Notes: which single change slows the oxidation of C-face 4H-SiC, and by how much?

Question

I grow oxide on C-face 4H-SiC in dry O₂ at 1050 °C for 3600 s, starting from a bare surface. Then I repeat the run four times, each time with one change:

(a) the O₂ pressure is halved;
(b) CO is added to the ambient, the O₂ pressure being kept;
(c) the Si-face is oxidised in place of the C-face;
(d) the diffusivity of CO in the oxide is halved, that of O₂ being kept.

For each run I want the sign and the size of the change in final thickness X.

The law I use

The reaction is SiC + 3/2 O₂ → SiO₂ + CO. My premises are that all carbon leaves as CO, all silicon stays in the oxide, the interface reaction is first order both ways, and at each instant the fluxes are steady through the oxide.

Conventions: r is the number of SiC units consumed per area and time, and N_ox is the number of SiO₂ units per volume of oxide. All concentrations are those in the oxide. C_O* and C_CO* are the values in equilibrium with the ambient, and the transfer coefficients h_O and h_CO refer to these concentrations.

The O₂ flux inward is 3r/2 and the CO flux outward is r. Each passes a surface step and a diffusion step in series, so at the SiC interface

C_O = C_O* − (3r/2)(1/h_O + X/D_O)
C_CO = C_CO* + r(1/h_CO + X/D_CO)

I insert both into r = k_f C_O − k_r C_CO and collect r. With

K = k_f C_O* − k_r C_CO*
G = 1 + 3k_f/(2h_O) + k_r/h_CO
Q = 3k_f/(2D_O) + k_r/D_CO

this gives

N_ox dX/dt = r = K/(G + QX).

Integration from X = 0 at t = 0 gives GX + QX²/2 = Kt/N_ox, that is

X² + AX = Bt, A/2 = G/Q, B/2 = K/(N_ox Q), B/A = K/(N_ox G)
X = (A/2)[√(1 + 4Bt/A²) − 1].

So K is the drive, G the resistance of the bare surface, and Q the resistance added per unit thickness. I ask of each change which of the three it touches.

Reasoning before any numbers

I write ρ for the new thickness divided by the old one at the same time t. Primes mark changed quantities.

(a) By Henry's law C_O* is proportional to the O₂ pressure. With no CO in the ambient, K halves, while G and Q stay. Hence B and B/A both halve and A is unchanged. The new thickness obeys

ρ²X² + ρAX = (X² + AX)/2.

Thus 1/2 is a weighted mean of ρ² and ρ. Since ρ < 1, it follows that ρ² < 1/2 < ρ. The oxide is thinner, but keeps more than half its thickness: 1/2 < ρ < √(1/2).

(b) CO in the ambient again touches K alone. It multiplies K by

f = 1 − k_r C_CO*/(k_f C_O*).

The argument of (a) holds with f in place of 1/2, so f < ρ < √f for 0 < f < 1. Growth stops when C_CO* reaches k_f C_O*/k_r.

(c) I model the change of face as one factor σ < 1 on both k_f and k_r. Then K and Q both scale with σ, so B does not change. The surface resistance becomes G′ = 1 + σ(G − 1), and

A′/A = [1 + σ(G − 1)]/(σG) > 1.

The linear rate constant B/A falls and the parabolic one stays. From X′(X′ + A′) = X(X + A) I get X′ < X, and then ρ = (X + A)/(X′ + A′) > A/A′. The oxide is thinner, with A/A′ < ρ < 1. The loss is softened because a thinner oxide also resists diffusion less.

(d) Halving D_CO touches Q alone. Let b = (k_r/D_CO)/Q be the share of CO in Q. Then Q′ = (1 + b)Q, and A and B are both multiplied by φ = 1/(1 + b). B/A is unchanged, so growth starts at the old rate and falls behind as the oxide thickens. Dividing the law by B shows that 1 is a weighted mean of ρ²/φ and ρ. Hence √φ < ρ < 1.

Calculation

I now take a model system with these assumed parameters:

k_f = 10⁻³ cm/s, k_r = 5 × 10⁻⁴ cm/s
D_O = 10⁻⁸ cm²/s, D_CO = 5 × 10⁻⁹ cm²/s
h_O = 1 cm/s, h_CO = 1 cm/s
C_O* = 5 × 10¹⁶ cm⁻³, N_ox = 2.2 × 10²² cm⁻³

The numbers below are therefore the model's. In the reference run C_CO* = 0, and I find

A = 80.2 nm
B = 1.82 nm²/s
B/A = 0.0227 nm/s
X = 50.2 nm

(a) Half the O₂ pressure: B = 0.909 nm²/s at the old A. The thickness is 29.8 nm, so ρ = 0.593, inside the predicted bracket from 1/2 to √(1/2).

(b) I set the ambient CO so that C_CO* = 10¹⁶ cm⁻³. Then f = 0.900, and the bracket runs from 0.900 to 0.949. The thickness is 46.5 nm and ρ = 0.926. Growth would stop at C_CO* = 1.00 × 10¹⁷ cm⁻³.

(c) For the Si-face I assume σ = 0.1. Now A = 800 nm, with B as before. The lower bound A/A′ is 0.100. The thickness is 8.10 nm and ρ = 0.161.

(d) The share of CO in Q is b = 0.400, so φ = 0.714, and the bracket runs from 0.845 to 1. The thickness is 45.5 nm and ρ = 0.906.

The same question in terms of time

If I insist on the reference thickness X, how much longer must each run last? From t = (X² + AX)/B the factor is

(a) B/B′ = 2, since K and t enter as the product Kt;
(b) 1/f = 1.11;
(c) (X + A′)/(X + A) = 6.52;
(d) (X + A′)/[φ(X + A)] = 1.15.

Answer

All four changes make the oxide thinner. In this model the loss of thickness is

(a) half the O₂ pressure: 40.7 %
(b) CO in the ambient: 7.37 %
(c) Si-face: 83.9 %
(d) half the CO diffusivity: 9.38 %

The change of face costs most, then the halved pressure, then the slower CO diffusion, and the added CO costs least. The fitted constants tell the causes apart: a change of drive leaves A fixed, the change of face leaves B fixed, and a change of diffusivity leaves B/A fixed.

Oxidation time t is varied in the figure, which shows ρ for the four changes with all other parameters held as above, including C_CO* = 10¹⁶ cm⁻³ in (b) and σ = 0.1 in (c). The ranking holds at the marked 3600 s but not at all times: in sufficiently short runs the added CO costs more than the slower CO diffusion, and in very long ones the halved pressure costs more than the change of face.

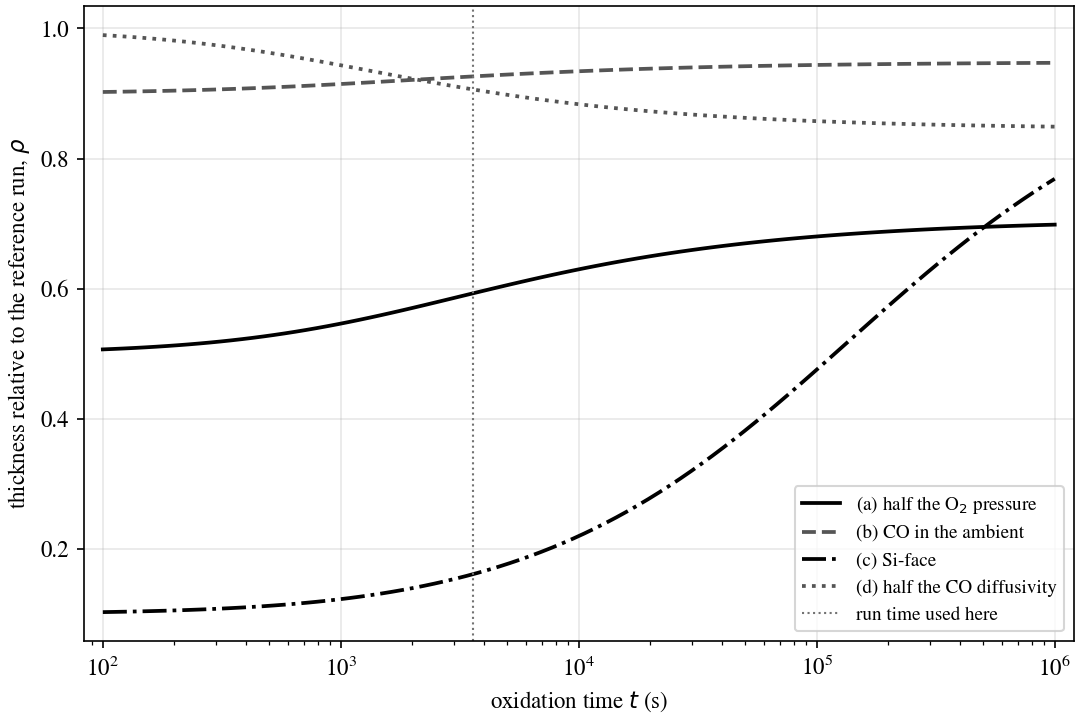

